Appendix A. Separation of area and perimeter currents in circular diodes

A.1 Definitions and statement

A circular metal contact of diameter d lies on an n-type semiconductor. The bias V is positive when the metal is positive with respect to the semiconductor, and the current I is positive when it flows from the metal into the semiconductor. All diodes compared here share one temperature T and one bias V > 0.

Two quantities describe the current. The area current density Jₐ (current per area) flows under the whole contact, including the part next to the rim. The edge current Jₑ (current per length of rim) is what flows in addition to Jₐ because the rim differs from the interior. Both are positive, and both have the same values for every diameter in the set. With the contact area S = πd²/4 the statement to be derived is

  I/S = Jₐ + 4Jₑ/d.  (A1)

A plot of I/S against 1/d is then a straight line with intercept Jₐ and slope 4Jₑ. If the radius replaces the diameter, so that the plot runs against 2/d, the slope becomes 2Jₑ. The two terms of (A1) are equal at the crossover diameter

  D = 4Jₑ/Jₐ,  (A2)

and for d < D the edge carries more than half of the current.

A.2 First derivation: surface and line integrals

The current is the sum of a surface integral over the contact and a line integral along its rim. In polar coordinates r, θ centred on the contact, an element of area is r dr dθ, and an element of the rim is (d/2) dθ.

The surface part is

  I_area = ∫₀^2π dθ ∫₀^(d/2) Jₐ r dr = 2π Jₐ (d/2)²/2 = πd²Jₐ/4.  (A3)

The line part is

  I_edge = ∫₀^2π Jₑ (d/2) dθ = πd Jₑ.  (A4)

The sum is

  I = πd²Jₐ/4 + πd Jₑ.  (A5)

Division by S = πd²/4 leaves Jₐ in the first term. In the second term πd/(πd²/4) = 4/d. This gives (A1).

The ratio of the two parts follows from (A3) and (A4):

  I_edge/I_area = 4Jₑ/(Jₐd) = D/d.  (A6)

It equals 1 at d = D and exceeds 1 for d < D, which proves (A2) and the statement after it. The share of the edge in the total current is

  I_edge/I = (D/d)/(1 + D/d) = D/(D + d).  (A7)

If the edge current varies along the rim, the integral in (A4) gives πd times its mean over the rim. Equation (A1) then holds with Jₑ replaced by this mean, provided that the mean is the same for all diameters.

A.3 Second derivation: average over an inhomogeneous barrier

The second route has no line current among its premises. It starts from a current density that varies continuously under the contact, and the edge current emerges from an average.

Let s be the distance of a point of the contact from the rim, measured inwards. The local current density is

  J(s) = Jₐ + g(s),  (A8)

where the excess g(s) is not negative and vanishes for s > w. The width w of the disturbed strip does not exceed d/2.

The points farther than s from the rim form a disc of diameter d − 2s. The fraction of the contact area that lies within the distance s of the rim is therefore

  F(s) = 1 − (1 − 2s/d)².  (A9)

Its derivative is the distribution of distances over the contact:

  dF/ds = (4/d)(1 − 2s/d).  (A10)

The ratio I/S is the mean of J over the contact area. The constant Jₐ contributes itself, because F(d/2) = 1. The excess contributes its integral with the weight (A10):

  I/S = Jₐ + (4/d) ∫₀^w g(s)(1 − 2s/d) ds.  (A11)

Two moments of the excess appear,

  Jₑ = ∫₀^w g(s) ds,  M = ∫₀^w s g(s) ds,  (A12)

and with them

  I/S = Jₐ + 4Jₑ/d − 8M/d².  (A13)

The first moment in (A12) is a current per length, and it takes the place of the edge current of Section A.2. The last term of (A13) arises because the inner side of the strip is shorter than the rim.

Since 0 ≤ s ≤ w and g ≥ 0, the second moment obeys 0 ≤ M ≤ wJₑ. Relative to the edge term, the last term has the size 2M/(Jₑd), which is at most 2w/d. Let the strip now become narrow, w → 0, while Jₑ and d stay fixed. The bound forces M → 0, and (A13) turns into (A1). The limit holds for every excess profile that meets the premises, whatever its shape.

A.4 A model of a damaged rim

The moments can be evaluated for a model of a Ni/n-GaN diode with a plasma-damaged edge. The damage is represented by a barrier that falls linearly towards the rim:

  Φ(s) = Φ₀ − Δ(1 − s/w) for s ≤ w,  Φ(s) = Φ₀ for s > w.  (A14)

Each element of area obeys the thermionic-emission law for an isotropic parabolic band of effective mass m*, with a barrier that does not depend on the bias:

  J(s) = A*T² exp[−Φ(s)/kT] [exp(qV/kT) − 1],  A* = 4πq m*k²/h³.  (A15)

Here q is the elementary charge, k the Boltzmann constant and h the Planck constant. Setting Φ = Φ₀ in (A15) gives Jₐ. With δ = Δ/kT the excess is

  g(s) = Jₐ {exp[δ(1 − s/w)] − 1}.  (A16)

The substitution u = s/w reduces the moments to two elementary integrals, ∫₀¹ exp[δ(1 − u)] du = (exp δ − 1)/δ and ∫₀¹ u exp[δ(1 − u)] du = (exp δ − 1 − δ)/δ². Hence

  Jₑ = Jₐ w (exp δ − 1 − δ)/δ,  (A17)
  M = Jₐ w² [(exp δ − 1 − δ)/δ² − 1/2].  (A18)

The crossover diameter of the model is

  D = 4w (exp δ − 1 − δ)/δ.  (A19)

The quantities A*, Φ₀ and V have cancelled, because they multiply the current of the rim and that of the interior by the same factor. The fraction in (A19) has the series δ/2! + δ²/3! + δ³/4! + …, whose terms all grow with δ. At fixed Δ and w, heating lowers δ and therefore lowers D.

The assumed parameters are Φ₀ = 0.85 eV, Δ = 0.15 eV, w = 200 nm and m* = 0.2 electron masses. The conditions are T = 300 K and V = 0.2 V. The numbers that follow belong to this model and are not measured properties of a Ni/n-GaN contact. They are

  δ = 5.80,
  Jₐ = 2.60 × 10⁻⁵ A/cm²,
  Jₑ = 2.91 × 10⁻⁸ A/cm,
  D = 44.71 µm.

Equations (A1) and (A7) then give, for four diameters:

  d = 20 µm: I/S = 8.42 × 10⁻⁵ A/cm², edge share 69.1 %
  d = 50 µm: I/S = 4.93 × 10⁻⁵ A/cm², edge share 47.2 %
  d = 100 µm: I/S = 3.77 × 10⁻⁵ A/cm², edge share 30.9 %
  d = 200 µm: I/S = 3.18 × 10⁻⁵ A/cm², edge share 18.3 %

At 400 K, with Δ and w unchanged, (A19) gives D = 13.3 µm. The diode of 20 µm thus lies below the crossover at 300 K and above it at 400 K. Heating turns it from a diode governed by its edge into one governed by its area.

At 300 K the edge carries a larger share of the current than at 400 K for every diameter shown. The curves give this share from (A7) against d, with Δ = 0.15 eV and w = 200 nm held fixed, and each passes through one half at its own crossover diameter D. The vertical line marks the diode of 20 µm, which it meets above one half on the curve for 300 K and below one half on the curve for 400 K.

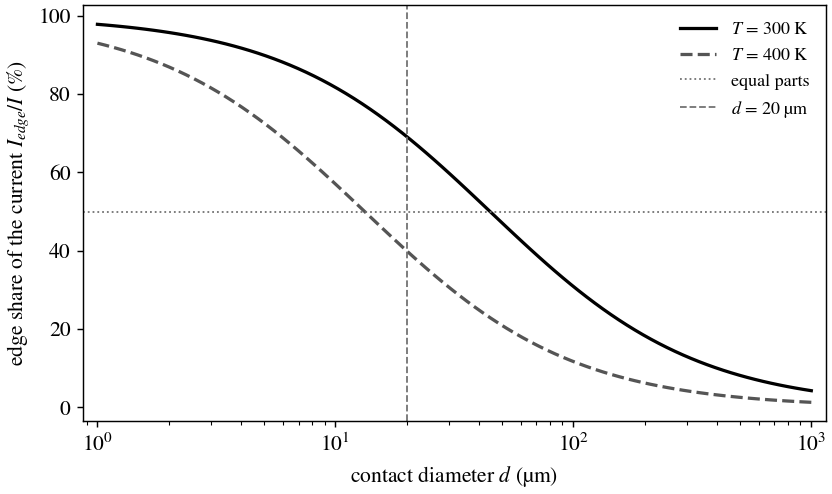

The finite width of the strip shifts the crossover. With (A13) the excess current equals the area current when Jₐd² − 4Jₑd + 8M = 0. The larger root is

  d₊ = [2Jₑ + √(4Jₑ² − 8MJₐ)]/Jₐ,  (A20)

which is 44.64 µm for the model at 300 K, against D = 44.71 µm from (A2). The smaller root lies below 2w, outside the range d ≥ 2w in which (A13) was derived.

A.5 Reading the two currents from the line

Write y = I/S. Multiplication of (A1) by d gives yd = Jₐd + 4Jₑ. For two diodes of diameters d₁ < d₂ the difference of these products eliminates Jₑ, and the difference y₁ − y₂ = 4Jₑ(1/d₁ − 1/d₂) eliminates Jₐ:

  Jₐ = (d₂y₂ − d₁y₁)/(d₂ − d₁),  (A21)
  Jₑ = d₁d₂(y₁ − y₂)/[4(d₂ − d₁)].  (A22)

Two diameters fix the line whether or not (A1) applies. A third diameter d₃ tests it, since its reading must equal Jₐ + 4Jₑ/d₃ with the values already found.

Suppose that y₁ and y₂ have independent standard uncertainties σ₁ and σ₂, while the diameters are known without error. Equations (A21) and (A22) are linear in the readings, so the variances add with the squared coefficients:

  σ(Jₐ) = √(d₂²σ₂² + d₁²σ₁²)/(d₂ − d₁),  (A23)
  σ(Jₑ) = d₁d₂√(σ₁² + σ₂²)/[4(d₂ − d₁)].  (A24)

Both grow without bound as d₂ approaches d₁ at fixed σ₁ and σ₂ that are not both zero. For the model diodes of 50 µm and 200 µm, and a relative uncertainty of 2 % in each reading, the relative uncertainties are 3.5 % for Jₐ and 6.7 % for Jₑ.

A strip of finite width also biases the result. Inserting (A13) for y₁ and y₂ into (A21) and (A22) gives

  Jₐ(line) = Jₐ + 8M/(d₁d₂),  (A25)
  Jₑ(line) = Jₑ − 2M(1/d₁ + 1/d₂).  (A26)

The line overestimates the area current and underestimates the edge current. For the same two model diodes the first error is 0.029 % of Jₐ and the second is 0.16 % of Jₑ. Each is smaller than the corresponding uncertainty from the readings.

A.6 What each route assumes

Both routes assume that the contributions of different parts of the contact add, and that the same bias acts on each part.  Both routes also assume that Jₐ and Jₑ do not change with the diameter. For the rim this means that its curvature does not alter the damage or the current that the damage causes.

The first route assumes a uniform Jₐ and a current per length that can be assigned to the rim. It makes no statement about the mechanism of the edge current. It also admits a current that enters the semiconductor just outside the metal, as long as this current is proportional to the length of the rim. In return it takes Jₑ as given and supplies no estimate of the error that a strip of finite width brings.

The second route assumes that the excess current passes through the contact itself, within a strip of width w ≤ d/2, and that its density depends on the distance from the rim alone. It needs neither the linear barrier (A14) nor the emission law (A15) to reach (A13). These two enter in the evaluation of the model. Equation (A1) follows from this route in the limit of a narrow strip at fixed Jₑ. For a strip of finite width the correction to the edge term is bounded by the fraction 2w/d.

The routes also differ in what Jₑ means. In the first it is a parameter of the rim. In the second it is the integral of the excess current density across the strip, so that a wide strip with a small excess and a narrow strip with a large excess can have the same Jₑ.  The difference appears in M, through the term −8M/d² that bends the plot of I/S against 1/d downwards.